# How are Slater determinants parametrised, and why does the closest one leave no single excitations?

## Question

I have $N$ fermions in $M$ orthonormal spin orbitals and a reference determinant $\Phi_0$. A general state has an independent coefficient for each excited determinant. If the state is itself a determinant, built from other orbitals, what are its free parameters, and how do its excitation coefficients and its norm depend on them?

I would also like a proof that the determinant of maximum overlap with a correlated state $\Psi$, the Brueckner determinant, removes all single excitations from $\Psi$. Does the converse hold? And how does this differ from Brillouin's theorem for Hartree–Fock, which also makes something vanish for singles? An example for H₂O in a minimal basis would help.

## Answer

The free parameters form an $(M-N)\times N$ matrix $Z$. The excitation coefficients are the minors of $Z$, and the squared norm is $\det(1+Z^\dagger Z)$. The Brueckner and Brillouin conditions follow by differentiating two different functions of $Z$ at $Z=0$.

### 1. Premises and conventions

The one-particle space is $\mathbb C^M$, with $M$ finite and $0<N<M$. The operators $d_p^\dagger$ create orthonormal spin orbitals and obey

$$\{d_p,d_q^\dagger\}=\delta_{pq},\qquad \{d_p,d_q\}=0,\qquad d_p|0\rangle=0 .$$

The reference is $\Phi_0=d_1^\dagger\cdots d_N^\dagger|0\rangle$. Indices $i,j$ run over the occupied orbitals $1,\dots,N$, indices $a,b$ over the virtual orbitals $N+1,\dots,M$, and $p,q$ over all. A bar denotes complex conjugation, and scalar products are antilinear in the left argument.

A Slater determinant is specified by an $M\times N$ matrix $C$ of rank $N$, whose columns are its orbitals. They need not be orthonormal:

$$|C\rangle=\prod_{k=1}^{N}\Big(\sum_p C_{pk}\,d_p^\dagger\Big)|0\rangle ,$$

with $k$ increasing from left to right. On multiplying out, terms with a repeated operator vanish. Sorting each remaining string into increasing order produces the sign of the sorting permutation, so the Leibniz formula gives

$$|C\rangle=\sum_P \det C_P\,|P\rangle . \tag{1}$$

Here $P$ runs over the $N$-element sets of orbitals, $|P\rangle$ is the corresponding ordered string acting on the vacuum, and $C_P$ consists of the rows of $C$ in $P$. The $|P\rangle$ are an orthonormal basis of the $N$-fermion space.

For an invertible $N\times N$ matrix $G$ we have $(CG)_P=C_PG$. The product rule for determinants and the Cauchy–Binet formula therefore turn (1) into

$$|CG\rangle=\det G\;|C\rangle,\qquad \langle C'|C\rangle=\det(C'^\dagger C). \tag{2}$$

By the first relation, the ray of $|C\rangle$ is fixed by the column space of $C$. Conversely, the ray fixes that space. Indeed, (1) applied to $N+1$ columns shows that $\sum_p x_pd_p^\dagger$ annihilates $|C\rangle$ if and only if the vector $x$ is a linear combination of the columns of $C$. Determinants up to a factor thus correspond one to one to the $N$-dimensional subspaces of $\mathbb C^M$, which form the Grassmannian $\mathrm{Gr}(N,M)$.

### 2. The chart

Split $C$ into an upper $N\times N$ block $C_{\rm o}$ of occupied rows and a lower block $C_{\rm v}$ of virtual rows. Equation (1) gives

$$\langle\Phi_0|C\rangle=\det C_{\rm o}.$$

A determinant is therefore non-orthogonal to $\Phi_0$ if and only if $C_{\rm o}$ is invertible. In that case choose $G=C_{\rm o}^{-1}$ in (2):

$$CC_{\rm o}^{-1}=\begin{pmatrix}1\\ Z\end{pmatrix},\qquad Z=C_{\rm v}C_{\rm o}^{-1}.$$

Up to the factor $\det C_{\rm o}$, the determinant equals

$$\Phi(Z)=\prod_{i=1}^N\Big(d_i^\dagger+\sum_a z_{ai}\,d_a^\dagger\Big)|0\rangle,\qquad \langle\Phi_0|\Phi(Z)\rangle=1. \tag{3}$$

The second equation defines intermediate normalisation.

Replacing $C$ by $CG$ leaves $C_{\rm v}C_{\rm o}^{-1}$ unchanged, so each ray has a single label $Z$. Every complex matrix $Z$ occurs, because the unit block guarantees rank $N$. The map $Z\mapsto\Phi(Z)$ is thus a chart with $N(M-N)$ complex coordinates and origin $\Phi_0$.

A determinant orthogonal to $\Phi_0$ lies outside this chart. It still has some nonzero minor $\det C_P$, so it lies in the chart built in the same way around $|P\rangle$.

### 3. The excitation coefficients are minors

Define $X_{ai}=d_a^\dagger d_i$. The anticommutation relations give

$$[X_{ai},d_p^\dagger]=\delta_{ip}\,d_a^\dagger,\qquad X_{ai}|0\rangle=0 .$$

Acting on a string of creation operators, $X_{ai}$ therefore replaces $d_i^\dagger$ by $d_a^\dagger$ in the same position, without a sign. For sets $I=\{i_1<\dots<i_k\}$ and $A=\{a_1<\dots<a_k\}$, I fix the phases of the $k$-fold excited determinants by

$$\Phi_I^A=X_{a_1i_1}\cdots X_{a_ki_k}\Phi_0 .$$

Together with $\Phi_0$, these are the basis states $|P\rangle$ up to signs.

Now multiply out (3). A term contributes to $\Phi_I^A$ when the factors numbered by $I$ supply the virtual operators in $A$ and the other factors supply their own $d_i^\dagger$. The virtual operators can be distributed over these $k$ positions in $k!$ ways. If position $i_m$ receives $a_{\pi(m)}$, restoring the order $a_1,\dots,a_k$ costs $\operatorname{sgn}\pi$, since exchanging any two creation operators in a string reverses its sign. The coefficient of $\Phi_I^A$ is

$$\sum_\pi \operatorname{sgn}\pi\prod_{m=1}^k z_{a_{\pi(m)}i_m}=\det Z_{AI},$$

where $Z_{AI}$ is the submatrix with rows $A$ and columns $I$. Hence

$$\Phi(Z)=\Phi_0+\sum_{k\ge1}\ \sum_{|A|=|I|=k}\det Z_{AI}\;\Phi_I^A , \tag{4}$$

with $k$ running up to $\min(N,M-N)$. In particular, the singles and doubles of a determinant have the coefficients

$$c_i^a=z_{ai},\qquad c_{ij}^{ab}=z_{ai}z_{bj}-z_{bi}z_{aj}.$$

This also provides a criterion: a state in intermediate normalisation is a determinant if and only if all its higher coefficients are the corresponding minors of its matrix of singles coefficients.

The same state has an exponential form. For $T=\sum_{ai}z_{ai}X_{ai}$ we have $[T,d_i^\dagger]=\sum_a z_{ai}d_a^\dagger$ and $[T,d_a^\dagger]=0$. The commutator series for $e^Td_i^\dagger e^{-T}$ thus stops after its first-order term and equals the $i$-th factor of (3). Since $e^{-T}|0\rangle=|0\rangle$, we obtain Thouless's theorem, $\Phi(Z)=e^T\Phi_0$.

### 4. The norm

Insert the block matrix of section 2 on both sides of the overlap formula (2):

$$D\equiv\langle\Phi(Z)|\Phi(Z)\rangle=\det\left[\begin{pmatrix}1&Z^\dagger\end{pmatrix}\begin{pmatrix}1\\ Z\end{pmatrix}\right]=\det(1+Z^\dagger Z). \tag{5}$$

Computing the same norm from the orthonormal expansion (4) resolves it by excitation rank:

$$D=1+s+\sum_{k\ge2}\ \sum_{|A|=|I|=k}|\det Z_{AI}|^2,\qquad s=\operatorname{tr}Z^\dagger Z=\sum_{ai}|z_{ai}|^2 . \tag{6}$$

Thus $D>1$ for $Z\ne0$, and $D$ has no term of first order in $Z$.

### 5. The tangent space

A $k\times k$ minor is homogeneous of degree $k$ in the entries of $Z$. Equation (4) therefore gives

$$\Phi(Z)=\Phi_0+\sum_{ai}z_{ai}\Phi_i^a+O(\|Z\|^2),\qquad \frac{\partial\Phi}{\partial z_{ai}}\bigg|_{Z=0}=\Phi_i^a . \tag{7}$$

Represent a first-order change of a ray by a vector orthogonal to $\Phi_0$, since a change along $\Phi_0$ alters just the norm and phase. The tangent space of the Grassmannian at $\Phi_0$ is then the span of the $N(M-N)$ orthonormal singles. By (6), normalising $\Phi(Z)$ does not change these derivatives.

Any determinant can serve as the origin. Orthonormalise its orbitals and complete them to an orthonormal basis; the new creation operators obey the same anticommutation relations, so all the steps above apply. Unitary mixing within the occupied space or within the virtual space turns the $X_{ai}$ into linear combinations of one another. The span of the singles is consequently a property of the determinant, independent of these choices.

### 6. The closest determinant has no singles

Let $\Psi$ be any normalised $N$-fermion state. Define the weight of a determinant $\Phi$ in it by

$$W=\frac{|\langle\Phi|\Psi\rangle|^2}{\langle\Phi|\Phi\rangle}.$$

For normalised $\Phi$, the minimum of $\|\Psi-e^{i\gamma}\Phi\|^2$ over the phase $\gamma$ is $2-2\sqrt W$. The closest determinant is thus the one of largest weight.

**A maximum exists.** The matrices $C$ with orthonormal columns form a closed, bounded set and represent every determinant. The weight is continuous on this compact set, so it attains its maximum. The weights of the $\binom MN$ basis determinants add up to 1, so the maximum is at least $1/\binom MN$ and is nonzero.

**At a maximum the singles vanish.** Take a maximising determinant as the origin $\Phi_0$, and expand $\Psi$ in its orbitals. From here on the letter $c$ denotes the coefficients of $\Psi$:

$$\Psi=c_0\Phi_0+\sum_{ai}c_i^a\Phi_i^a+\sum_{i<j,\;a<b}c_{ij}^{ab}\Phi_{ij}^{ab}+\dots,\qquad c_0\ne0 .$$

Equations (4) and (5) give the weight throughout the chart:

$$W(Z)=\frac{\Big|c_0+\sum_{ai}\bar z_{ai}\,c_i^a+\sum_{k\ge2}\sum_{A,I}\overline{\det Z_{AI}}\;c_I^A\Big|^2}{\det(1+Z^\dagger Z)} .$$

The denominator and the higher minors contribute from second order on, so

$$W(Z)=|c_0|^2+2\operatorname{Re}\Big(\bar c_0\sum_{ai}\bar z_{ai}\,c_i^a\Big)+O(\|Z\|^2). \tag{8}$$

Choose the direction $z_{ai}=\eta\,c_i^a/c_0$ with real $\eta$. Then

$$W=|c_0|^2+2\eta\sum_{ai}|c_i^a|^2+O(\eta^2).$$

If any singles coefficient were nonzero, a sufficiently small positive $\eta$ would raise $W$ above its maximum. Therefore

$$\boxed{\,c_i^a=\langle\Phi_i^a|\Psi\rangle=0\quad\text{for all } i,a\,} \tag{9}$$

when the reference is a determinant of maximum overlap. This is the Brueckner condition. No Hamiltonian entered the proof, so $\Psi$ need not be an eigenstate of anything.

### 7. The converse

By (8), condition (9) with $c_0\ne0$ is equivalent to stationarity of $W$, and it does not imply a global maximum. For a counterexample take

$$\Psi=\big(\lambda_1d_1^\dagger d_2^\dagger+\lambda_2d_3^\dagger d_4^\dagger\big)|0\rangle,\qquad \lambda_1>\lambda_2>0 .$$

Each of the two determinants is a double excitation of the other, so both satisfy (9). The second has the smaller weight.

The converse does hold under an extra premise: **if (9) holds and $|c_0|^2>2/3$, then $\Phi_0$ is the unique closest determinant, up to a factor.**

To prove it, put $r=\sqrt{1-|c_0|^2}$ and $u=\sqrt D\ge1$. Under (9), the part of $\Psi$ with excitation rank two or more has norm $r$. By (6), the corresponding part of $\Phi(Z)$ has squared norm $D-1-s$. The triangle and Cauchy–Schwarz inequalities give

$$|\langle\Phi(Z)|\Psi\rangle|\le|c_0|+r\sqrt{D-1-s}.$$

Let $\mu_k\ge0$ be the eigenvalues of $Z^\dagger Z$. Then $\ln D=\sum_k\ln(1+\mu_k)\le\sum_k\mu_k=s$, and so

$$D-1-s\le u^2-1-2\ln u\le2(u-1)^2 .$$

The last step holds because the right side minus the middle expression vanishes at $u=1$ and has the derivative $2(u-1)^2/u\ge0$. Inserting this bound and dividing by the norm $u$ yields

$$\sqrt{W(Z)}\le\frac{|c_0|+\sqrt2\,r\,(u-1)}{u}=|c_0|-\big(|c_0|-\sqrt2\,r\big)\Big(1-\frac1u\Big). \tag{10}$$

The premise $|c_0|^2>2/3$ is equivalent to $|c_0|>\sqrt2\,r$. Since $u>1$ for $Z\ne0$, every other determinant in the chart has a smaller weight. A determinant outside the chart is orthogonal to $\Phi_0$, so its weight is at most $r^2<|c_0|^2$. This completes the proof.

### 8. Comparison with Hartree–Fock

For a Hermitian Hamiltonian $H$, apply (6) and (7) to the energy instead of the weight:

$$\frac{\langle\Phi(Z)|H|\Phi(Z)\rangle}{D}=\langle\Phi_0|H|\Phi_0\rangle+2\operatorname{Re}\sum_{ai}\bar z_{ai}\langle\Phi_i^a|H|\Phi_0\rangle+O(\|Z\|^2).$$

The real and imaginary parts of the $z_{ai}$ are independent, so stationarity is equivalent to Brillouin's condition,

$$\langle\Phi_i^a|H|\Phi_0\rangle=0\quad\text{for all } i,a. \tag{11}$$

Both conditions state orthogonality to the tangent space. For Hartree–Fock the orthogonal vector is $H\Phi_0$, and for Brueckner it is $\Psi$. The following example shows that they can select different determinants.

### 9. Illustration: a minimal-basis model of H₂O

The oxygen $1s$, $2s$ and three $2p$ functions and the two hydrogen $1s$ functions give $M=14$ spin orbitals for $N=10$ electrons. The state space has dimension 1001, while $Z$ is a $4\times10$ matrix with 40 entries.

**The model.** Assume seven orthonormal spatial orbitals. Three of them, a core orbital and two lone pairs, stay doubly occupied and are assigned zero energy. The other four form two identical, uncoupled bonds. Each bond holds two electrons in an oxygen hybrid O and a hydrogen orbital H, with the Hamiltonian

$$h=-t\sum_{\sigma}\big(d_{{\rm O}\sigma}^\dagger d_{{\rm H}\sigma}+d_{{\rm H}\sigma}^\dagger d_{{\rm O}\sigma}\big)+\frac\Delta2(n_{\rm H}-n_{\rm O})+U\sum_{p={\rm O,H}}n_{p\uparrow}n_{p\downarrow},$$

where $\sigma$ is the spin and the $n$ are occupation numbers. The assumed parameters are $t$ = 4 eV, $\Delta$ = 4 eV and $U$ = 8 eV. All results below belong to this model and are not data for the real molecule.

**The correlated state.** Write $pq$ for $d_{p\uparrow}^\dagger d_{q\downarrow}^\dagger|0\rangle$. In the singlet basis $\mathrm{OO}$, $(\mathrm{OH}+\mathrm{HO})/\sqrt2$, $\mathrm{HH}$,

$$h=\begin{pmatrix}U-\Delta&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta\end{pmatrix}.$$

Its lowest eigenvalue is $\varepsilon$ = -5.294 eV. The first and third rows of the eigenvalue equation give

$$(v_1,v_2,v_3)\propto\Big(\frac{\sqrt2\,t}{U-\Delta-\varepsilon},\;1,\;\frac{\sqrt2\,t}{U+\Delta-\varepsilon}\Big),$$

or (0.5008, 0.8227, 0.2691) after normalisation. Let $\Psi$ be the antisymmetrised product of the three fixed pairs and this state in each bond. Its energy is $2\varepsilon$ = -10.587 eV.

**Trial determinants.** In each bond, occupy $\varphi=\cos\theta\,\mathrm O+\sin\theta\,\mathrm H$ twice and leave $\chi=-\sin\theta\,\mathrm O+\cos\theta\,\mathrm H$ empty. The overlaps of the bond state with $\varphi\varphi$ and with $\chi\varphi$ are, respectively,

$$f(\theta)=\frac{v_1+v_3}{2}+\frac{v_1-v_3}{2}\cos2\theta+\frac{v_2}{\sqrt2}\sin2\theta,$$

$$g(\theta)=-\frac{v_1-v_3}{2}\sin2\theta+\frac{v_2}{\sqrt2}\cos2\theta=\tfrac12f'(\theta).$$

For the whole molecule, $c_0=f^2$ and $W=f^4$. The four singles $\varphi\to\chi$ that keep both bond and spin each have the coefficient $fg$. Every other single changes the spin projection or the electron number of a bond. These quantities are conserved by the model and have the same definite values in $\Psi$ and in the trial determinant, so such singles satisfy both (9) and (11).

**Restricted Hartree–Fock.** The energy of one bond in the state $\varphi\varphi$ is

$$e(\theta)=-\Delta\cos2\theta-2t\sin2\theta+U\big(1-\tfrac12\sin^22\theta\big).$$

Replacing $\cos2\theta$ and $\sin2\theta$ by their absolute values cannot raise $e$, so the minimum lies in $0\le2\theta\le\pi/2$. There

$$e'(\theta)=2\sin2\theta\cos2\theta\,\Big[\frac{\Delta}{\cos2\theta}-\frac{2t}{\sin2\theta}-U\Big].$$

The bracket increases monotonically from $-\infty$ to $+\infty$, and its single zero is the minimum $\theta_{\rm HF}$. Since $\mathrm d\varphi/\mathrm d\theta=\chi$, we have $e'=4\langle\chi\varphi|h|\varphi\varphi\rangle$, so (11) holds at this angle.

**Brueckner.** Condition (9) is met by $g=0$, that is,

$$\tan2\theta_{\rm B}=\frac{\sqrt2\,v_2}{v_1-v_3},\qquad 0<2\theta_{\rm B}<\frac\pi2 .$$

| Quantity | Hartree–Fock | Brueckner |
|---|---|---|
| Angle $\theta$ (rad) | 0.6611 | 0.6871 |
| Weight $W=f^4$ | 0.9122 | 0.9152 |
| Singles coefficient $fg$ | 0.0302 | 0 |
| Brillouin element $e'/4$ (eV) | 0 | 0.414 |
| Energy $2e$ (eV) | -8.992 | -8.949 |

The Brueckner weight exceeds $2/3$. By section 7, this determinant is therefore the closest to $\Psi$ among all determinants of the 14 spin orbitals, including those with complex, spin-mixed or delocalised orbitals.

The angle $\theta$ of the trial determinant is varied in the figure, which shows the singles coefficient $fg$ and the Brillouin element $e'/4$ in units of $t$, for $t$ = 4 eV, $\Delta$ = 4 eV and $U$ = 8 eV. The Brillouin element passes through zero at $\theta_{\rm HF}$ = 0.6611 rad, where the energy is lowest, and the singles coefficient at $\theta_{\rm B}$ = 0.6871 rad, where the weight is largest. At either angle the other quantity is nonzero, so conditions (9) and (11) select different determinants.

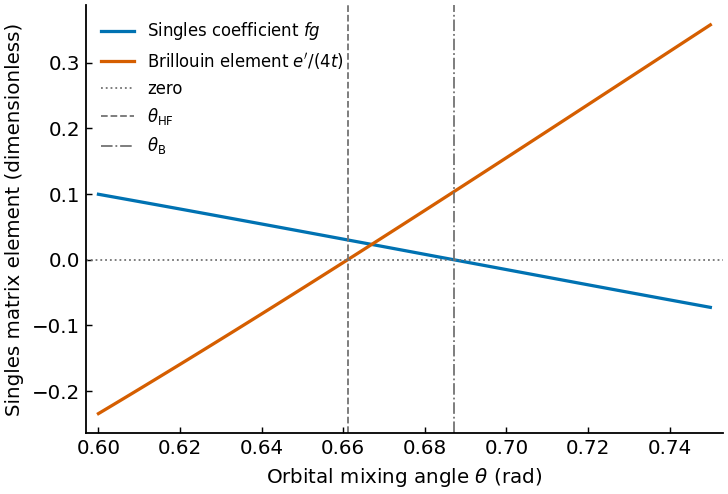

**Its position in the Hartree–Fock chart.** With $\delta=\theta_{\rm B}-\theta_{\rm HF}$,

$$\varphi_{\rm B}=\cos\delta\,\big(\varphi_{\rm HF}+\tan\delta\;\chi_{\rm HF}\big).$$

Thus $Z$ has four nonzero entries, in distinct rows and columns, each equal to $\tan\delta$ = 0.0261. Equation (5) gives $D=(1+\tan^2\delta)^4$ = 1.00272, and the squared overlap of the two normalised references is $1/D$ = 0.99729. Moving from the Hartree–Fock to the Brueckner reference removes the singles from $\Psi$, raises the weight by 0.0030, and raises the energy of the determinant by 43 meV.